# Coupled-mode light-trapping limit for a periodic pixel texture

I derive an upper limit on the factor by which a periodic texture can raise the band-averaged absorption of a mirrored silicon film. I need three quantities: the number of free-space channels that the texture opens, the number of resonances in the film, and the largest frequency-integrated absorption that one resonance can supply.

## 1. Premises and conventions

Fields vary as $e^{-i\omega t}$, frequencies are angular, and $\lambda$ is a vacuum wavelength. All decay rates refer to energy, so an amplitude decays at half the stated rate.

1. **Structure.** The film has mean thickness $d$, a lossless mirror behind it and vacuum in front. Its texture repeats on a square lattice of period $L$. I treat the pixel as laterally infinite, linear and independent of time.
2. **Material.** The film has a real refractive index $n$ and an intensity absorption coefficient $\alpha\ll 2\pi n/\lambda$. Both are constant across the band of interest.
3. **Band.** The band has centre $\omega_0=2\pi c/\lambda$ and width $\Delta\omega$, with $\beta=\Delta\omega/\omega_0\ll1$. It contains many modes, and the number of open channels does not change within it.
4. **Bulk modes.** The film is thick, $nd/\lambda\gg1$. Its modes are standing waves of the bulk medium with their energy inside the film. The texture mixes these modes and couples them to free space, but leaves their number in the band unchanged.
5. **Bulk counting in the plane.** The cell is wide enough, $nL/\lambda\gg1$, and the band broad enough that a sum over diffraction orders inside the film may be replaced by an integral. I test this premise separately in the illustration.
6. **Coupled modes.** Within the band the film responds through the $M$ modes of that band, with frequency-independent couplings. All absorption takes place through these modes.

Let $A_p(\omega)$ be the absorbed fraction of the power that arrives in channel $p$, one of $N$ open channels. I define the channel mean, its band average and the enhancement by

$$
A(\omega)=\frac1N\sum_{p=1}^{N}A_p(\omega),\qquad
\bar A=\frac{1}{\Delta\omega}\int_{\rm band}A\,d\omega,\qquad
E=\frac{\bar A}{\alpha d}. \tag{1}
$$

The reference $\alpha d$ is the first-order term of $1-e^{-\alpha d}$, the absorptance of one pass at normal incidence.

I call the channels **equally coupled** when the band average of $A_p$ is the same for every $p$. In that case $\bar A$ is the band-averaged absorptance for light in any one channel. Without equal coupling, $\bar A$ is still the absorptance for equal, mutually incoherent powers in all channels, because incoherent powers add.

## 2. Counting channels

By Bloch's theorem the texture conserves the in-plane wave vector $\mathbf k$ of the incident light up to a reciprocal lattice vector

$$
\mathbf G=\frac{2\pi}{L}(m,l),\qquad m,l\ \text{integers}.
$$

A wave with in-plane wave vector $\mathbf k+\mathbf G$ propagates in vacuum when $|\mathbf k+\mathbf G|<k_0=\omega/c$. Each such order has two polarisations, and the mirror closes the back of the film. The number of incoming channels, which equals the number of outgoing ones, is therefore

$$
N=2\times\#\{\mathbf G:\ |\mathbf k+\mathbf G|<k_0\}. \tag{2}
$$

## 3. Counting modes

The incident wave can excite those modes that share its Bloch vector, so I count at fixed $\mathbf k$. Inside the film the wave number is $q=n\omega/c$. An order $\mathbf G$ with $|\mathbf k+\mathbf G|<q$ has a normal component

$$
k_z=\sqrt{q^2-|\mathbf k+\mathbf G|^2}.
$$

Standing waves across the thickness are spaced by $\pi/d$ in $k_z$. By premise 4 I treat their number as continuous, so each order holds $k_zd/\pi$ modes per polarisation below the frequency $\omega$. The cumulative count is

$$
\mathcal M(\omega)=\frac{2d}{\pi}\sum_{|\mathbf k+\mathbf G|<q}\sqrt{q^2-|\mathbf k+\mathbf G|^2}. \tag{3}
$$

Each order occupies an area $(2\pi/L)^2$ of the wave-vector plane. Premise 5 turns the sum into an integral over a disc of radius $q$:

$$
\mathcal M(\omega)=\frac{2d}{\pi}\left(\frac{L}{2\pi}\right)^2\int_0^q 2\pi\kappa\sqrt{q^2-\kappa^2}\,d\kappa
=\frac{q^3L^2d}{3\pi^2}. \tag{4}
$$

This count is independent of $\mathbf k$. Its derivative is the density of modes,

$$
\rho(\omega)=\frac{d\mathcal M}{d\omega}=\frac{n^3\omega^2L^2d}{\pi^2c^3}. \tag{5}
$$

The difference of (4) between the band edges $\omega_0\pm\Delta\omega/2$ is

$$
M=\rho(\omega_0)\,\Delta\omega\left(1+\frac{\beta^2}{12}\right). \tag{6}
$$

By premise 3 I drop the term $\beta^2/12$ and use $M/\Delta\omega=\rho(\omega_0)$.

## 4. The absorption rate of a mode

The intensity of a plane wave in the medium falls as $e^{-\alpha z}$ along its path, and its energy travels at the speed $c/n$. In a time $t$ it covers $z=ct/n$, so its energy decays at the rate

$$
\gamma=\frac{\alpha c}{n}. \tag{7}
$$

The rate does not depend on direction or polarisation. Since premise 4 builds every mode from such waves, all modes have the same absorption rate $\gamma$.

## 5. The coupled-mode equations

I collect the mode amplitudes in a vector $a$ of length $M$, normalised so that $|a|^2$ is the energy stored per unit cell. The incoming and outgoing amplitudes form vectors $s$ and $s_{\rm out}$ of length $N$, whose squared norms are powers per unit cell. Under premise 6 the linear equations have the form

$$
\dot a=-\left(B+\frac\gamma2\right)a+Ks,\qquad s_{\rm out}=Cs+Pa,
$$

with constant matrices $B$, $K$, $C$ and $P$. A scalar added to a matrix stands for that multiple of the identity. Energy conservation requires

$$
\frac{d|a|^2}{dt}=|s|^2-|s_{\rm out}|^2-\gamma|a|^2 \tag{8}
$$

for every $a$ and $s$. I insert the linear equations and cancel the terms in $\gamma$:

$$
-a^\dagger(B+B^\dagger)a+2\,\mathrm{Re}\,(a^\dagger Ks)
=s^\dagger(1-C^\dagger C)s-2\,\mathrm{Re}\,(a^\dagger P^\dagger Cs)-a^\dagger P^\dagger Pa .
$$

The terms quadratic in $s$ show that $C$ is unitary. The mixed terms give $K=-P^\dagger C$, that is $P=-CK^\dagger$. The terms quadratic in $a$ then give $B+B^\dagger=KK^\dagger$, so that

$$
B=iH+\tfrac12KK^\dagger
$$

with a Hermitian matrix $H$. The matrix $K$ that lets light into the modes thus also fixes how fast they radiate.

For a steady drive at frequency $\omega$ the solution is

$$
a=D^{-1}Ks,\qquad D=B+\frac\gamma2-i\omega, \tag{9}
$$

and the scattering matrix, defined by $s_{\rm out}=Ss$, is

$$
S=C\left(1-K^\dagger D^{-1}K\right). \tag{10}
$$

In the steady state the left side of (8) vanishes, and the absorbed power is $\gamma|a|^2=|s|^2-|Ss|^2$.

## 6. Separated resonances

Since $C$ is unitary and constant, I may choose the basis of outgoing channels so that $C=1$ and hence $P=-K^\dagger$. I first take a single mode $j$ of frequency $\omega_j$. It radiates into channel $p$ at the rate $|K_{jp}|^2$, and its total radiative rate is $\Gamma_j=\sum_p|K_{jp}|^2$. With unit power in channel $p$, equation (9) gives the absorptance

$$
A_p(\omega)=\gamma|a|^2=\frac{\gamma\,|K_{jp}|^2}{(\omega-\omega_j)^2+(\Gamma_j+\gamma)^2/4}. \tag{11}
$$

A Lorentzian $1/(x^2+u^2)$ has the area $\pi/u$. Here $u=(\Gamma_j+\gamma)/2$, so

$$
\int_{-\infty}^{\infty}A_p\,d\omega=\frac{2\pi\gamma\,|K_{jp}|^2}{\Gamma_j+\gamma}. \tag{12}
$$

If the mode radiates equally into all channels, then $|K_{jp}|^2=\Gamma_j/N$. The channels are then equally coupled in the sense of section 1, and

$$
\int_{-\infty}^{\infty}A_p\,d\omega=\frac{2\pi\gamma}{N}\,\frac{\Gamma_j}{\Gamma_j+\gamma}<\frac{2\pi\gamma}{N}. \tag{13}
$$

The peak of (11) is then highest at critical coupling, $\Gamma_j=\gamma$, where the area is half of $2\pi\gamma/N$. Stronger coupling lowers the peak but widens the line, and the area rises towards $2\pi\gamma/N$.

For many modes I work in the eigenbasis of $H$. The off-diagonal elements of $KK^\dagger$ are at most $\sqrt{\Gamma_j\Gamma_{j'}}$ in magnitude, by the Cauchy–Schwarz inequality. In the limit of linewidths small compared with the mode separations they drop out, each line lies inside the band, and the areas (13) add:

$$
\bar A=\frac{2\pi\gamma}{N\Delta\omega}\sum_{j=1}^{M}\frac{\Gamma_j}{\Gamma_j+\gamma}
<\frac{2\pi\gamma M}{N\Delta\omega}. \tag{14}
$$

## 7. Overlapping resonances

Raising the $\Gamma_j$ increases the sum in (14) but eventually makes the lines overlap. I therefore prove the bound again without assuming that they are separated. The proof goes through the determinant of $S$.

**Factorising the determinant.** I write the eigenvalues of $B$ as $i\omega_j+\Gamma_j/2$, which agrees with the earlier notation for a single mode. For a normalised eigenvector $v$, the relation $B+B^\dagger=KK^\dagger$ gives $\Gamma_j=|K^\dagger v|^2\ge0$. Hence $D$ is invertible at real $\omega$ for $\gamma>0$.

Sylvester's identity, $\det(1-XY)=\det(1-YX)$, applied to (10) gives

$$
\det S=\det C\,\det\left(1-D^{-1}KK^\dagger\right)=\det C\,\frac{\det(D-KK^\dagger)}{\det D}.
$$

The eigenvalues of $D$ are $i(\omega_j-\omega)+(\gamma+\Gamma_j)/2$. Since $D-KK^\dagger=-B^\dagger+\gamma/2-i\omega$, the eigenvalues of this matrix are $i(\omega_j-\omega)+(\gamma-\Gamma_j)/2$. With $|\det C|=1$ I obtain

$$
|\det S|^2=\prod_{j=1}^{M}\frac{(\omega-\omega_j)^2+(\Gamma_j-\gamma)^2/4}{(\omega-\omega_j)^2+(\Gamma_j+\gamma)^2/4}. \tag{15}
$$

**A sum rule.** For $u\ge w\ge0$,

$$
\int_{-\infty}^{\infty}\ln\frac{x^2+u^2}{x^2+w^2}\,dx=2\pi(u-w),
$$

because both sides vanish at $u=w$ and both have the derivative $2\pi$ with respect to $u$. For each factor of (15) I put $u=(\Gamma_j+\gamma)/2$ and $w=|\Gamma_j-\gamma|/2$. The difference $u-w$ is the smaller of $\Gamma_j$ and $\gamma$, so

$$
-\int_{-\infty}^{\infty}\ln|\det S|^2\,d\omega=2\pi\sum_{j=1}^{M}\min(\Gamma_j,\gamma)\le2\pi\gamma M. \tag{16}
$$

A mode that does not couple to the channels has $\Gamma_j=0$ and contributes nothing to this sum.

**From the determinant to the absorptance.** The absorbed power is non-negative, so the $N$ eigenvalues of $S^\dagger S$ lie between 0 and 1. Their product is $|\det S|^2$. Their arithmetic mean is $1-A$, because $A_p=1-(S^\dagger S)_{pp}$. A geometric mean cannot exceed the arithmetic mean, and therefore

$$
-N\ln\left[1-A(\omega)\right]\le-\ln|\det S|^2 .
$$

I integrate this inequality over the band. Its right side is non-negative at every frequency, so extending that integral to the whole axis cannot decrease it, and (16) applies. On the left, $-\ln(1-A)$ is convex in $A$, so by Jensen's inequality its band average is at least $-\ln(1-\bar A)$. Together these steps give

$$
-N\Delta\omega\,\ln(1-\bar A)\le2\pi\gamma M .
$$

Solving for $\bar A$ and using $1-e^{-x}\le x$, I find

$$
\bar A\le1-\exp\left(-\frac{2\pi\gamma M}{N\Delta\omega}\right)\le\frac{2\pi\gamma M}{N\Delta\omega}. \tag{17}
$$

The bound in (14) thus holds for any overlap of the resonances and any coupling matrix $K$.

## 8. The limit

Dividing (17) by $\alpha d$ gives $E\le F$, where

$$
F=\frac{2\pi\gamma M}{N\Delta\omega\,\alpha d}. \tag{18}
$$

I insert $M/\Delta\omega=\rho(\omega_0)$ from (5) and $\gamma$ from (7):

$$
F=\frac{2\pi}{N\alpha d}\cdot\frac{\alpha c}{n}\cdot\frac{n^3\omega_0^2L^2d}{\pi^2c^3}
=\frac{2n^2\omega_0^2L^2}{\pi c^2N}.
$$

The thickness and the absorption coefficient have cancelled. With $\omega_0=2\pi c/\lambda$ the result is

$$
\boxed{\,E\le F=\frac{8\pi n^2}{N}\left(\frac{L}{\lambda}\right)^2\,} \tag{19}
$$

Under premises 1 to 6 this bounds the channel-averaged enhancement. For equally coupled channels it bounds the enhancement in each channel.

The condition of equal coupling cannot be dropped from the second statement. If every mode radiates into channel 1 alone, then $|K_{j1}|^2=\Gamma_j$ in (12), and the factor $1/N$ is absent from (13). The enhancement in that channel can then approach $NF$, while the other channels absorb nothing.

Equation (14) shows one way for the model to approach the limit. It suffices that all modes are overcoupled and still separated, $\gamma\ll\Gamma_j\ll\Delta\omega/M$. By (18) such a range of $\Gamma_j$ exists when

$$
\frac{\gamma M}{\Delta\omega}=\frac{NF\alpha d}{2\pi}\ll1 .
$$

At larger absorption the first inequality of (17) is the more informative one. In terms of $F$ it reads

$$
\bar A\le1-e^{-F\alpha d},\qquad E\le\frac{1-e^{-F\alpha d}}{\alpha d}. \tag{20}
$$

The second expression tends to $F$ as $\alpha\to0$ and to $1/(\alpha d)$ for large $F\alpha d$. For $E$ to approach $F$, weak absorption must therefore mean $F\alpha d\ll1$.

## 9. Dependence on period and direction

**Large period.** For $L\gg\lambda$ the count (2) becomes twice the area $\pi k_0^2$ divided by $(2\pi/L)^2$. Then $N=2\pi(L/\lambda)^2$, and (19) gives $F=4n^2$.

**Period below the wavelength.** At normal incidence an order is open when $m^2+l^2<(L/\lambda)^2$. For $L<\lambda$ the zeroth order is the single open one, so $N=2$ and

$$
F=4\pi n^2\left(\frac L\lambda\right)^2. \tag{21}
$$

This exceeds $4n^2$ for $L/\lambda>1/\sqrt\pi$ and tends to $4\pi n^2$ as $L$ approaches $\lambda$ from below. For $1<L/\lambda<\sqrt2$ four more orders are open and $N=10$, so $F$ drops by a factor of 5 across $L=\lambda$.

Compared with the large-period value $4n^2$ = 49, the limit (19) at normal incidence is higher by a factor of $\pi$ just below $L=\lambda$, as the plot of $F$ against $L/\lambda$ shows for an assumed index $n$ = 3.5. The limit grows as $(L/\lambda)^2$ while $N$ is fixed and drops each time new orders open. The later peaks are much lower than the first, and the curve oscillates about $4n^2$.

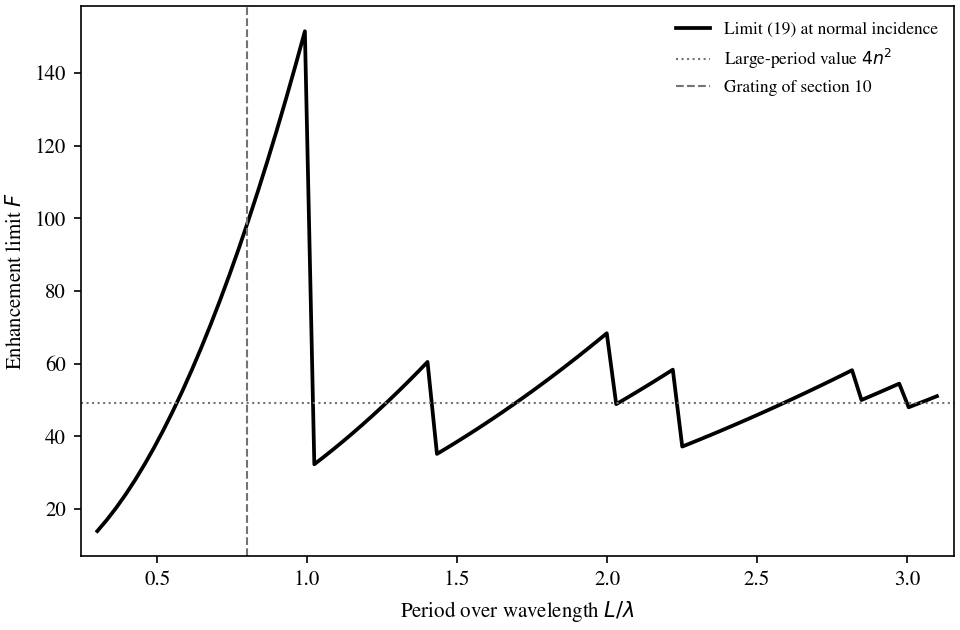

**Oblique incidence.** At the polar angle $\theta$ the in-plane wave vector has the length $k_0\sin\theta$. Every nonzero $\mathbf G$ satisfies $|\mathbf k+\mathbf G|\ge2\pi/L-k_0\sin\theta$. For $L<\lambda$ the count therefore stays at $N=2$ for all azimuths as long as

$$
\sin\theta<\frac{\lambda}{L}-1. \tag{22}
$$

**Mean over directions.** Isotropic light delivers power in proportion to $\cos\theta\,d\Omega=d^2k/k_0^2$, so it weights the disc $|\mathbf k|<k_0$ uniformly. I fold this disc into the first Brillouin zone. By (2), each point of the zone receives $N/2$ points of the disc. The integral of $1/N$ over the disc is thus half the covered area of the zone, which is at most $\tfrac12(2\pi/L)^2$. The mean of (19) over directions obeys

$$
\langle F\rangle\le\frac{8\pi n^2(L/\lambda)^2}{\pi k_0^2}\cdot\frac12\left(\frac{2\pi}{L}\right)^2=4n^2. \tag{23}
$$

Equality holds when the disc reaches the corners of the zone, that is for $L/\lambda\ge1/\sqrt2$. A limit above $4n^2$ in some directions is therefore accompanied by a limit below $4n^2$ in others.

## 10. Numerical illustration

I take a mirrored silicon film of thickness $d$ = 10 µm with a square grating of period $L$ = 800 nm, lit at normal incidence around $\lambda$ = 1000 nm. I model the silicon by an assumed constant index $n$ = 3.5 and average over an assumed relative bandwidth $\beta$ = 0.1. The figures below belong to this model.

The band runs from 952 nm to 1053 nm, and the term $\beta^2/12$ dropped from (6) is 8.3 × 10⁻⁴. The lowest photon energy is 1.18 eV. It lies above the fundamental gap of silicon, 1.12 eV at 300 K (compiled value, Wing 2021), so the whole band can be absorbed across the gap.

**Channels.** The period is shorter than every wavelength in the band, so $N=2$. By (22), evaluated at the shortest wavelength, this count persists up to $\theta$ = 11.0°. I take unpolarised light, which feeds the two channels equally and incoherently. Its absorptance is then $\bar A$ whether or not the grating couples the two polarisations equally.

**The limit.** With $L/\lambda$ = 0.80, equation (19) gives

$F$ = **98.5**.

This is 2.01 times the large-period value $4n^2$ = 49, and it corresponds to an effective absorption path $Fd$ of at most 985 µm. Since $L/\lambda>1/\sqrt2$, the mean of $F$ over all directions equals $4n^2$.

**Test of the mode count.** The film is $2nd/\lambda$ = 70 half-wavelengths thick, and the bulk count puts $\rho\,\Delta\omega$ = 690 modes in the band. The lateral size is $nL/\lambda$ = 2.8, so I check premise 5 against the sum (3). At normal incidence, with $\nu=qL/2\pi$, that sum is

$$
\mathcal M=\frac{4d}{L}\sum_{m^2+l^2<\nu^2}\sqrt{\nu^2-m^2-l^2}.
$$

Its difference between the band edges is 567 modes, a fraction 0.82 of the bulk count. Equation (18) does not rely on premise 5, and with this count it gives 81.0 in place of 98.5. The bulk value therefore remains an upper bound for this band.

**Finite absorption.** The table evaluates (20) with the bulk value of $F$ for three assumed absorption coefficients.

| $\alpha$ (cm⁻¹) | $\alpha d$ | $F\alpha d$ | Upper bound on $\bar A$ | Upper bound on $E$ |
|---|---|---|---|---|
| 1 | 0.0010 | 0.0985 | 0.0938 | 93.8 |
| 10 | 0.010 | 0.985 | 0.627 | 62.7 |
| 50 | 0.050 | 4.93 | 0.993 | 19.9 |

In the first row the bound on $E$ lies within a tenth of $F$. In the last row $F\alpha d$ exceeds 1, and the bound on $E$ is less than a quarter of $F$. The two regimes meet at $F\alpha d=1$, so for this film the weak-absorption limit is the relevant one when $\alpha$ is well below $1/(Fd)$ = 10.2 cm⁻¹.